Dear colleague,

The first calculation below, of the germanium mound that grows under a high-$k$ gate after breakdown, is **wrong**. It evaluates the diffusivity and the thermal energy at the temperature of your stage, although the atoms move in a region heated by the current. In my model, with its assumed parameters, this makes the radius too small by a factor of 551.

## The model

After first breakdown a constant current $I$ flows through a path of fixed resistance $R_b$ between the gate and the germanium, with the electrons travelling towards the gate. I count the time $t$ and the charge $Q=It$ from the moment of breakdown, when the mound has zero volume. The whole current crosses a section of germanium of area $A$, whose resistivity $\rho$, diffusivity $D$ and temperature $T$ are uniform and constant in time. The resistance of this section is included in $R_b$.

My premises for the motion of the atoms are these:

- The electron wind pushes each atom along the electron flow with a force of magnitude $Ze\rho j$. Here $j=I/A$, $e$ is the elementary charge and $Z$ is the magnitude of the effective charge number.
- The drift is linear in this force and obeys the Einstein relation. The model contains no force from stress, capillarity or temperature gradients.
- The effective diffusivity of the host atoms is $D(T)=D_0\exp(-E_a/k_BT)$, with $k_BT<E_a$. The quantities $D_0$, $E_a$, $Z$ and $\rho$ do not depend on temperature.
- The substrate replenishes the section, and every atom driven through it joins a hemispherical mound. The volume per atom, $\Omega$, is the same in the section and in the mound.

For the heat, I place the section inside an isothermal hemispherical core of radius $a$, set into the germanium surface beneath the breakdown path. All the power $P=I^2R_b$ is released in this core. The gate side is thermally insulating, and the heat leaves by steady conduction through a germanium half-space of constant conductivity $\kappa$. Far from the core the germanium is at the ambient temperature $T_0$ of the stage. The growth of the mound changes neither $a$ nor $R_b$.

| Quantity | Value | Status |
|---|---|---|
| Prefactor $D_0$ | 10 cm²/s | assumed |
| Activation energy $E_a$ | 3 eV | assumed |
| Effective charge number $Z$ | 2 | assumed |
| Resistivity $\rho$ | 10⁻⁵ Ω m | assumed |
| Path resistance $R_b$ | 2000 Ω | assumed |
| Core radius $a$ | 10 nm | assumed |
| Thermal conductivity $\kappa$ | 58 W/(m K) | compiled value for Ge (Ioffe Institute; temperature not stated) |

Using this $\kappa$ throughout the half-space is a further premise, and the numerical results belong to the model rather than to germanium itself. The stage is at 600 K and the charge passed is 0.05 C. The current is 0.739 mA, chosen so that the heat balance derived below puts the section at 900 K. The run therefore lasts 67.6 s.

## The wrong attempt

The Einstein relation gives the mobility $D/k_BT$, so the drift velocity is

$$v=\frac{D}{k_BT}\,Ze\rho j. \tag{1}$$

The number density of atoms is $1/\Omega$, so $vA/\Omega$ atoms cross the section per unit time. Each adds $\Omega$ to the volume $V$ of the mound:

$$\frac{dV}{dt}=vA=\frac{DZe\rho I}{k_BT}. \tag{2}$$

Both $\Omega$ and $A$ have cancelled. Integrating at constant $D$ and $T$, and using the volume of a hemisphere of radius $r$, gives

$$\frac{2\pi}{3}r^3=\frac{DZe\rho Q}{k_BT}. \tag{3}$$

The attempt now argues that the sample sits on a regulated stage, so that the diffusivity, and with it the thermal energy, may be taken at the stage reading:

$$D=D_0\,e^{-E_a/k_BT_0},\qquad k_BT=k_BT_0. \qquad\textbf{(wrong)} \tag{4}$$

Inserting (4) into (3) yields

$$r_w=\left[\frac{3D_0\,e^{-E_a/k_BT_0}\,Ze\rho Q}{2\pi k_BT_0}\right]^{1/3}. \qquad\textbf{(wrong)} \tag{5}$$

The diffusivity in (4) is 6.33 × 10⁻²⁹ m²/s, and the wrong radius is 0.00836 nm. On this reckoning you would need 1.16 × 10⁸ s at the same current to grow a mound of radius 1 nm.

## The symptom

Equation (5) has the dimension of a length and grows as $Q^{1/3}$. The mended result shares both properties, so neither exposes the mistake. The symptom is that **the current has disappeared from the answer**: according to (5), a fast run and a slow run that pass the same charge leave the same mound.

Those two runs dissipate different powers, since $P=I^2R_b$. Ours dissipates 1.09 mW, and in a steady state that power has to flow out through the germanium. Yet the attempt gives the core the same temperature as the distant substrate, and steady conduction between boundaries at equal temperature carries no heat. The attempt thus violates the energy balance of its own model at any nonzero current.

You can test for the symptom with two runs at equal charge and equal stage temperature. Lower the current from 0.739 mA to 0.665 mA and lengthen the run to compensate. Equation (5) predicts no change in the radius, whereas the mended derivation below predicts a fall from 4.61 nm to 1.97 nm.

## The faulty line

The fault is line (4). Equations (1) to (3) hold under the stated premises, but the $D$ and $T$ in them belong to the section in which the atoms drift. The stage temperature is a boundary condition far from that section.

The field $\rho j$ that enters the wind force also dissipates a power $\rho j^2$ per unit volume, and the rest of the breakdown path adds its own share of $I^2R_b$. Line (4) keeps the force exerted by the current and discards the heat released by it. The repair is to find $T$ from the heat balance before evaluating $D$.

## The mended derivation

Let $x\ge a$ be the distance from the centre of the core and $\Theta(x)$ the temperature there. In the steady state the whole power crosses every hemisphere of area $2\pi x^2$, so Fourier's law reads

$$-2\pi x^2\kappa\,\frac{d\Theta}{dx}=P.$$

Integrating inwards from infinity, where $\Theta=T_0$, gives

$$\Theta(x)=T_0+\frac{P}{2\pi\kappa x}.$$

The section has the temperature of the core, $T=\Theta(a)$, and so

$$T=T_0+R_{th}I^2R_b,\qquad R_{th}=\frac{1}{2\pi\kappa a}. \tag{6}$$

The thermal resistance $R_{th}$ is 2.74 × 10⁵ K/W. The rise $\Delta T=T-T_0$ is then 300 K, which puts the section at 900 K.

At constant current this temperature is constant in time, so the integration leading from (2) to (3) stands. Solving (3) for the radius gives

$$\boxed{\,r=\left[\frac{3\,D(T)\,Ze\rho\,Q}{2\pi k_BT}\right]^{1/3},\qquad D(T)=D_0\,e^{-E_a/k_BT}\,} \tag{7}$$

with $T$ taken from (6). The diffusivity is now 1.59 × 10⁻²⁰ m²/s, the volume of the mound is 205 nm³, and its radius is **4.61 nm**. This is smaller than $a$, so the base of the mound fits on the flat face of the core.

At fixed charge, (7) depends on temperature through $D(T)/T$, and its logarithmic derivative is

$$\frac{\partial\ln r}{\partial T}=\frac{E_a-k_BT}{3k_BT^2}. \tag{8}$$

This is positive for $k_BT<E_a$. Since $T>T_0$ at any nonzero current, the attempt underestimates the radius throughout that range. As $I\to0$ at fixed charge, $T\to T_0$ and (7) reduces to (5).

The current $I$ is varied in the figure, which shows both radii on a logarithmic scale with the charge held at 0.05 C and the stage at 600 K. The wrong radius stays at 0.00836 nm, while the mended radius starts from that value and climbs as the current heats the section. At our operating point of 0.739 mA it has reached 4.61 nm, larger by a factor of 551.

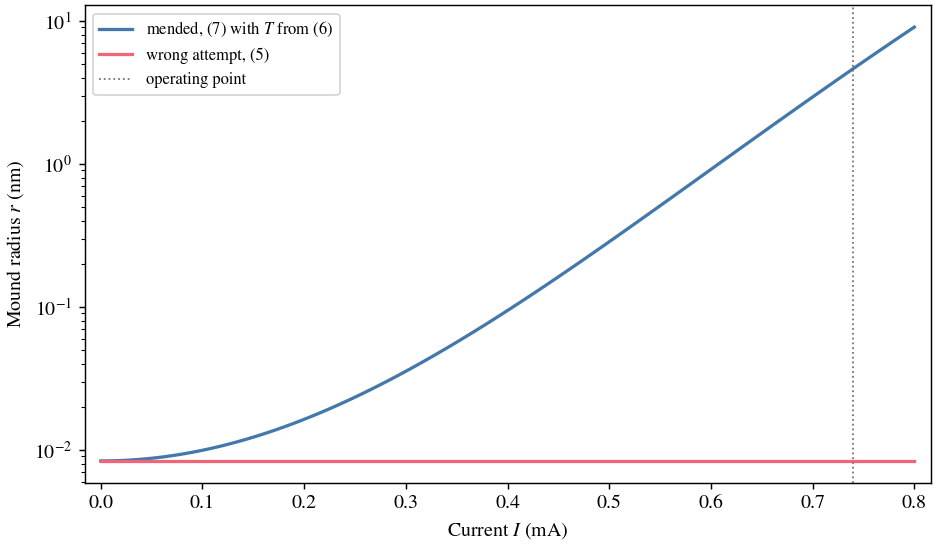

Equation (6) gives $\partial T/\partial\ln I=2\Delta T$. Combining this with (8) restores the missing dependence on current:

$$m=\left(\frac{\partial\ln r}{\partial\ln I}\right)_{Q,T_0}=\frac{2}{3}\,\frac{\Delta T}{T}\left(\frac{E_a}{k_BT}-1\right). \tag{9}$$

At our operating point $m$ is 8.37, against zero for the wrong attempt. The following runs all pass 0.05 C with the stage at 600 K.

| Current (mA) | Duration (s) | Section temperature (K) | Wrong radius (nm) | Mended radius (nm) |
|---|---|---|---|---|
| 0.739 | 67.6 | 900 | 0.00836 | 4.61 |
| 0.665 | 75.1 | 843 | 0.00836 | 1.97 |
| 0.591 | 84.5 | 792 | 0.00836 | 0.828 |
| 0.370 | 135 | 675 | 0.00836 | 0.0689 |

## The size of the error

Dividing (7) by (5) cancels $D_0$, $Z$, $\rho$ and $Q$:

$$\Lambda=\frac{r}{r_w}=\left(\frac{T_0}{T}\right)^{1/3}\exp\!\left[\frac{E_a}{3k_B}\left(\frac1{T_0}-\frac1T\right)\right]. \tag{10}$$

With the section at 900 K and the stage at 600 K, the exponential, which comes from $D$, is 631. The factor in front, which comes from the Einstein relation, is 0.874. Their product is 551. If you corrected the $k_BT$ in the denominator and left the ambient temperature in $D$, the error would grow to the full factor of 631.

The error depends exponentially on the assumed activation energy. At the same two temperatures, assumed values of 1 eV and 2 eV give factors of 7.49 and 64.3. Returning to 3 eV and solving (10) for $\Lambda=2$, I find that a rise of 22.7 K is enough to double the radius. By (6), that rise occurs at a current of 0.203 mA.

For a lifetime projection, define failure as the mound reaching a fixed radius $r_*$. Inverting (7) gives the charge and time to failure,

$$Q_*=\frac{2\pi k_BT\,r_*^3}{3D(T)Ze\rho},\qquad t_*=\frac{Q_*}{I}. \tag{11}$$

With the same material parameters and current, the attempt overestimates both by $\Lambda^3$, which is 1.67 × 10⁸. The mound of radius 1 nm, for which it demanded 1.16 × 10⁸ s, forms in 0.692 s.

Suppose instead that you adjusted $D_0$ in (5) to reproduce the radius at 0.739 mA. The adjusted formula would assign the same $Q_*$ to every current. At half the current, however, the section cools to 675 K, and (11) raises $Q_*$ by a factor of 2.98 × 10⁵. The adjusted formula would then underestimate the lifetime at the lower current by that factor, so the direction of the lifetime error depends on how the wrong formula is calibrated.

The slip also distorts an Arrhenius plot of $r^3$ against the inverse stage temperature. At fixed current, (6) gives $\partial T/\partial T_0=1$, and (8) turns the slope of that plot into the apparent activation energy

$$E_{app}=-k_B\left(\frac{\partial\ln r^3}{\partial(1/T_0)}\right)_{Q,I}=\left(\frac{T_0}{T}\right)^2(E_a-k_BT). \tag{12}$$

This is 1.30 eV at our operating point. The wrong attempt identifies the same slope with $E_a-k_BT_0$, so it would lead you to report an activation energy of 1.35 eV for a model whose true value is 3 eV.

## Finding the temperature from your mounds

Because (8) is positive, two runs at equal charge give equal radii precisely when their sections have equal temperatures. Take one run at stage temperature $T_0$ and power $P$. Take a second, on an identical breakdown path, at a lower power $P'$, with the stage temperature $T_0'$ raised until the radii match. Equation (6) then gives $T_0+R_{th}P=T_0'+R_{th}P'$, and hence

$$R_{th}=\frac{T_0'-T_0}{P-P'}. \tag{13}$$

In the model, lowering the current from 0.739 mA to 0.665 mA is compensated by raising the stage temperature by 57 K. Equation (13) requires no value of $D_0$, $E_a$, $Z$, $\rho$, $\kappa$ or $a$. Within the model, where $\kappa$ and hence $R_{th}$ do not depend on temperature, the two stage readings and the two powers therefore give $T=T_0+R_{th}P$, which is the temperature to use in (7), both in $D$ and in the denominator.

With best regards